# Dice-lattice wire network at half flux: the assumption that $T_c$ stays near $T_{c0}$

## Statement

A dice lattice consists of hubs with six links and rims with three, all links having length $a$. Each elementary rhombus carries half a flux quantum, with $\Phi_0=h/2e$. Ginzburg-Landau theory gives the transition temperature

$$
1-\frac{T_c}{T_{c0}}=\delta,\qquad
\delta=\left(\frac{\xi(0)}{a}\right)^2\arccos^2\frac{1}{\sqrt3},
$$

where $T_{c0}$ is the zero-field transition temperature and $\xi(T)=\xi(0)(1-T/T_{c0})^{-1/2}$.

The assumption examined here is that $T_c$ lies so close to $T_{c0}$ that the gap equation may be kept to first order in $1-T/T_{c0}$ and in the squared wave number. For a diffusive weak-coupling superconductor, dropping it gives

$$
\boxed{\;\frac{T_c}{T_{c0}}=1-\delta-K\delta^2+O(\delta^3),\qquad
K=\frac12-\frac{28\,\zeta(3)}{\pi^4}\;}
$$

with $K=$ 0.154. The correction lowers $T_c$ further, and its ratio to the Ginzburg-Landau shift is $K\delta$.

**Premises.** The network is infinite and the transition continuous. The wires have equal cross-section and equal diffusion constant $\mathcal D$. They are treated as lines and the nodes as points. The pairs are spin singlets, and the field acts on their orbital motion alone.

## Size in a model aluminium network

The model network has links of 500 nm, an assumed $\xi(0)$ of 100 nm and an assumed $T_{c0}$ of 1.2 K. The rhombus area is $\sqrt3a^2/2$, so half flux corresponds to $B=\Phi_0/(\sqrt3a^2)=$ 4.78 mT. The expansion parameter is $\delta=$ 0.0365. The lowering $T_{c0}-T_c$ is then:

- Ginzburg-Landau result: 43.806 mK
- with the first correction: 44.053 mK
- full diffusive gap equation, solved numerically: 44.060 mK

The first correction amounts to 0.247 mK, or 0.564 percent of the Ginzburg-Landau shift. These numbers belong to the model with its assumed parameters.

$\delta$ is varied in the plot of $T_c/T_{c0}$ at half flux, which compares the Ginzburg-Landau result, the result with the first correction and the full diffusive gap equation. At the model network's $\delta=$ 0.0365 the three curves nearly coincide. Towards larger $\delta$ they separate: the full solution falls lowest, and the first correction accounts for only part of its distance from the Ginzburg-Landau line.

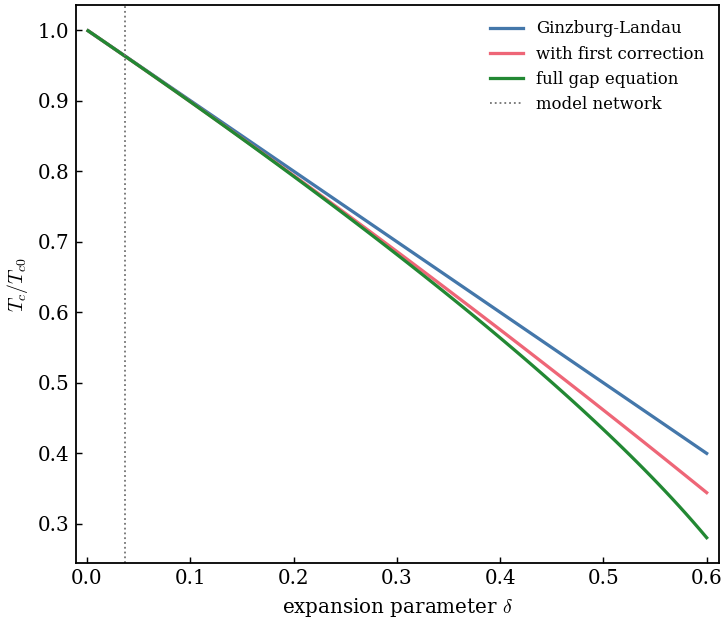

## Proof

### 1. The network fixes the wave number

Let $s$ run along a link from node $i$ to node $j$. For pairs of charge $-2e$, consider the eigenvalue problem

$$
-\left(\partial_s+\frac{2\pi i}{\Phi_0}A_s\right)^2\Delta=q^2\Delta .
$$

At each node $\Delta$ is continuous, and the outgoing covariant derivatives sum to zero. Define

$$
\gamma_{ij}=\frac{2\pi}{\Phi_0}\int_i^jA_s\,ds,\qquad
f(s)=\Delta(s)\exp\left(\frac{2\pi i}{\Phi_0}\int_0^sA_{s'}\,ds'\right).
$$

Then $f''=-q^2f$, with end values $f(0)=\Delta_i$ and $f(a)=e^{i\gamma_{ij}}\Delta_j$. For $0<qa<\pi$,

$$
f(s)=\frac{\Delta_i\sin q(a-s)+e^{i\gamma_{ij}}\Delta_j\sin qs}{\sin qa},
\qquad
f'(0)=q\,\frac{e^{i\gamma_{ij}}\Delta_j-\Delta_i\cos qa}{\sin qa}.
$$

Summing $f'(0)$ over the $z_i$ links at node $i$ gives

$$
\sum_j e^{i\gamma_{ij}}\Delta_j=z_i\cos(qa)\,\Delta_i .
$$

The coordination number $z_i$ belongs to the node: it is 6 at a hub and 3 at a rim. The smallest $q$ corresponds to the largest eigenvalue $\cos qa$, which is the Hofstadter edge of this weighted problem.

Hubs are linked to rims alone. Eliminating the rim amplitudes, for $\cos qa\neq0$, gives

$$
18\cos^2(qa)\,\Delta_h=6\Delta_h+\sum_{h'\neq h}\;\sum_{r}e^{i(\gamma_{hr}+\gamma_{rh'})}\Delta_{h'} .
$$

The first term on the right collects the six paths that go out to a rim and return. Two neighbouring hubs share two rims, and the two paths between them enclose one rhombus. At half flux their phases differ by $\pi$, so they cancel. Hence $\cos^2qa=1/3$, and the upper edge gives

$$
qa=\arccos\frac1{\sqrt3}.
$$

The value $q=0$ is excluded, since it would require a covariantly constant $\Delta$, which half flux forbids.

No temperature has entered so far. The assumption under study has no effect on this step.

### 2. Where the assumption enters

The temperature enters when $q$ is inserted into the gap equation. Near the transition the anomalous function $F_n$ obeys the linearised Usadel equation, with $\hbar\omega_n=(2n+1)\pi k_BT$. It satisfies the same node conditions as $\Delta$. For an eigenfunction with eigenvalue $q^2$,

$$
F_n=\frac{\Delta}{\hbar\omega_n+\hbar\mathcal Dq^2/2}.
$$

The self-consistency condition is

$$
\Delta\ln\frac{T}{T_{c0}}=2\pi k_BT\sum_{n\ge0}\left(F_n-\frac{\Delta}{\hbar\omega_n}\right).
$$

With $t=T/T_{c0}$ and $y=\hbar\mathcal Dq^2/(4\pi k_BT)$ it becomes

$$
-\ln t=\sum_{n\ge0}\left(\frac1{n+\frac12}-\frac1{n+\frac12+y}\right)
=\psi\!\left(\tfrac12+y\right)-\psi\!\left(\tfrac12\right),
$$

where $\psi$ is the digamma function.

Ginzburg-Landau theory replaces $-\ln t$ by $1-t$, sets $T=T_{c0}$ in $y$, and keeps the term linear in $y$. Since $\sum_{n\ge0}(n+\frac12)^{-2}=\pi^2/2$, this yields

$$
1-t=\xi(0)^2q^2,\qquad \xi(0)^2=\frac{\pi\hbar\mathcal D}{8k_BT_{c0}} .
$$

With the value of $q$ from step 1, the right side is $\delta$. All three replacements must be corrected together, because each contributes at order $\delta^2$.

### 3. The first correction

The definition of $\xi(0)$ gives $y=2u/\pi^2$ with $u=\delta/t$. Using $\sum_{n\ge0}(n+\frac12)^{-3}=7\zeta(3)$, the gap equation to second order reads

$$
-\ln t=u-bu^2+O(u^3),\qquad b=\frac{28\,\zeta(3)}{\pi^4}.
$$

Exponentiation gives

$$
t=1-u+\left(\tfrac12+b\right)u^2+O(u^3).
$$

From $\delta=ut=u-u^2+O(u^3)$ it follows that $u=\delta+\delta^2+O(\delta^3)$. Substitution yields

$$
t=1-\delta-\delta^2+\left(\tfrac12+b\right)\delta^2+O(\delta^3)
=1-\delta-\left(\tfrac12-b\right)\delta^2+O(\delta^3),
$$

which is the stated result with $K=\frac12-b$. $\blacksquare$

## Consequences

**Degeneracy.** At half flux the hub equation holds for any choice of hub amplitudes. One hub amplitude may therefore be the sole nonzero one, giving a state confined to that hub, its six rims and the links of these nodes. The gap equation depends on the state through $q^2$ alone, so the correction shifts all states at the edge equally and leaves their degeneracy intact.

**Inferred coherence length.** If the shift from the corrected formula is interpreted with the Ginzburg-Landau formula, the inferred length is

$$
\xi_{\rm app}=\xi(0)\sqrt{1+K\delta}\simeq\xi(0)\left(1+\frac{K\delta}{2}\right).
$$

In the model network it is too large by 0.282 percent.

**Link length for a chosen tolerance.** The first correction equals a fraction $\eta$ of the Ginzburg-Landau shift at

$$
a_\eta=\xi(0)\arccos\!\left(\frac1{\sqrt3}\right)\sqrt{\frac K\eta}.
$$

For $\eta$ equal to 1 percent and the assumed $\xi(0)$, this length is 375 nm. At fixed $\xi(0)$ the relative correction varies as $a^{-2}$, so longer links reduce it.